\section*{Half-saturation radius of an electron-enhanced silicon ALD spot}

\subsection*{Problem}

A model silicon surface starts each ALD cycle with every reactive site capped by hydrogen. A low-energy electron beam of fixed energy then strikes the surface at normal incidence. After the beam is switched off, a disilane dose completes the cycle. The model rests on these premises:
\begin{itemize}
\item Each capped site loses its hydrogen with a cross-section $\sigma$ per incident electron, independently of the other sites. Opened sites stay open until the disilane dose.
\item Disilane reacts at opened sites and not at capped ones. The dose saturates all opened sites and restores the full hydrogen cap.
\item The local growth per cycle is proportional to the fraction of sites opened. It equals $G_{\mathrm{sat}}$ when all sites are opened.
\item The electron fluence per cycle, in electrons per unit area, is
\begin{equation}
D(r)=D_0\,e^{-2r^2/w^2},
\end{equation}
where $r$ is the distance from the beam axis. The beam current and profile are constant during the exposure and the same in every cycle.
\end{itemize}

\textbf{Data.} The beam current reaching the surface is $I=0.1\,\mathrm{mA}$ and the beam radius is $w=5\,\mathrm{mm}$. Recipe 1 uses an electron exposure of $t_1=40\,\mathrm{s}$ per cycle, and recipe 2 uses $t_2=160\,\mathrm{s}$. Each recipe runs for $N=200$ cycles. The assumed model parameters are $\sigma=0.005\,\mathrm{nm^2}$ and $G_{\mathrm{sat}}=0.05\,\mathrm{nm}$ per cycle. The elementary charge is $e=0.1602\,\mathrm{aC}$, with $1\,\mathrm{aC}=10^{-18}\,\mathrm{C}$.

\begin{enumerate}
\item[(a)] Derive the radius $r_{1/2}$ at which the growth per cycle is $G_{\mathrm{sat}}/2$, and state when a positive radius exists.
\item[(b)] Calculate $D_0$ and $r_{1/2}$ for recipe 1, and the exposure time at which half-saturation is first reached on the axis.
\item[(c)] Calculate $r_{1/2}$ for recipe 2 and the increase in the area enclosed by the half-saturation circle.
\item[(d)] Find the film thickness on the axis for both recipes, and compare its relative increase with that of $r_{1/2}$.
\end{enumerate}

\subsection*{Solution}

\textbf{(a) Growth profile and radius.} Let $\theta$ be the fraction of sites still capped after a local fluence $F$. Independent removal events give
\begin{equation}
\frac{d\theta}{dF}=-\sigma\theta,\qquad \theta(0)=1
\quad\Longrightarrow\quad \theta=e^{-\sigma F}.
\end{equation}
At the end of the exposure $F=D(r)$. The opened fraction is $1-\theta$, so the growth per cycle is
\begin{equation}
G(r)=G_{\mathrm{sat}}\left[1-\exp\!\left(-\sigma D_0e^{-2r^2/w^2}\right)\right].
\end{equation}
Setting $G=G_{\mathrm{sat}}/2$ requires $\sigma D(r_{1/2})=\ln 2$, that is,
\begin{equation}
e^{-2r_{1/2}^2/w^2}=\frac{\ln 2}{\sigma D_0}.
\end{equation}
Taking logarithms and solving for the radius gives
\begin{equation}
\boxed{\,r_{1/2}=w\sqrt{\frac12\ln\!\left(\frac{\sigma D_0}{\ln 2}\right)}\,}
\end{equation}
Since $D(r)$ falls monotonically from $D_0$ to zero, one positive radius exists if $\sigma D_0>\ln2$. At equality the radius is zero, and below it no point reaches half-saturation.

\textbf{(b) Recipe 1.} The number of electrons delivered per cycle fixes the peak fluence:
\begin{equation}
\frac{It}{e}=\int_0^\infty D_0e^{-2r^2/w^2}\,2\pi r\,dr=\frac{\pi w^2D_0}{2}
\quad\Longrightarrow\quad D_0=\frac{2It}{\pi e w^2}.
\end{equation}
Hence
\begin{equation}
D_{0,1}=\frac{2(0.1\,\mathrm{mA})(40\,\mathrm{s})}{\pi(0.1602\,\mathrm{aC})(5\,\mathrm{mm})^2}
=636\,\mathrm{nm^{-2}}.
\end{equation}
The dimensionless peak exposure is
\begin{equation}
\sigma D_{0,1}=(0.005\,\mathrm{nm^2})(636\,\mathrm{nm^{-2}})=3.18,
\end{equation}
which exceeds $\ln2$. The radius is therefore
\begin{equation}
r_{1/2,1}=(5\,\mathrm{mm})\sqrt{\frac12\ln\!\left(\frac{3.18}{\ln2}\right)}
=4.36\,\mathrm{mm}.
\end{equation}
Half-saturation first appears on the axis when $\sigma D_0=\ln2$, so
\begin{equation}
t_{\mathrm{th}}=\frac{\pi e w^2\ln2}{2I\sigma}=8.72\,\mathrm{s}.
\end{equation}

\textbf{(c) Recipe 2.} At fixed current and beam radius, $D_0$ is proportional to $t$. Thus $\sigma D_{0,2}=\sigma D_{0,1}\,t_2/t_1=12.7$ and
\begin{equation}
r_{1/2,2}=(5\,\mathrm{mm})\sqrt{\frac12\ln\!\left(\frac{12.7}{\ln2}\right)}
=6.03\,\mathrm{mm}.
\end{equation}
Subtracting the squared radii cancels $\sigma$, and the enclosed area grows by
\begin{equation}
\Delta A=\pi\left(r_{1/2,2}^2-r_{1/2,1}^2\right)
=\frac{\pi w^2}{2}\ln\frac{t_2}{t_1}
=54.4\,\mathrm{mm^2}.
\end{equation}
Above threshold, each multiplication of the exposure time by the same factor adds the same area. This is the logarithmic broadening of the spot.

\textbf{(d) Axial thickness.} Every cycle starts from the same capped surface, so the thickness on the axis is
\begin{equation}
h(0)=NG_{\mathrm{sat}}\left(1-e^{-\sigma D_0}\right).
\end{equation}
The two recipes give
\begin{equation}
h_1(0)=9.58\,\mathrm{nm},\qquad h_2(0)=10.0\,\mathrm{nm}.
\end{equation}
The corresponding ratios are
\begin{equation}
\frac{h_2(0)}{h_1(0)}=1.04,\qquad
\frac{r_{1/2,2}}{r_{1/2,1}}=1.38.
\end{equation}
For these model parameters, the longer exposure increases the half-saturation radius by a larger factor than the axial thickness.

The comparison of axial thickness and half-saturation radius in part (d) is illustrated by the thickness profiles $h(r)=NG(r)$ of both recipes, plotted for $N=200$, $I=0.1\,\mathrm{mA}$, $w=5\,\mathrm{mm}$, $\sigma=0.005\,\mathrm{nm^2}$ and $G_{\mathrm{sat}}=0.05\,\mathrm{nm}$ per cycle. On the axis the two curves lie close together near the saturated thickness, while the crossing with half that thickness moves outward from 4.36 to 6.03 mm.

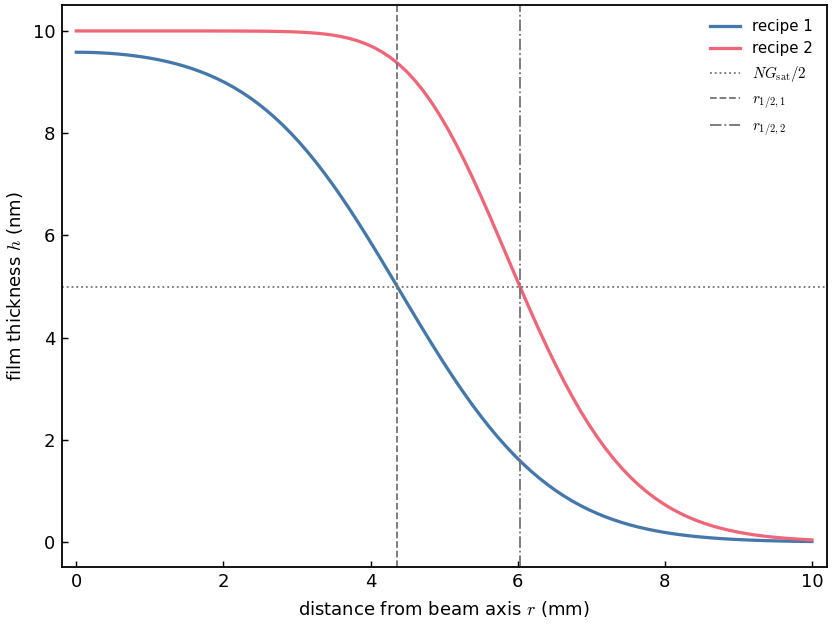

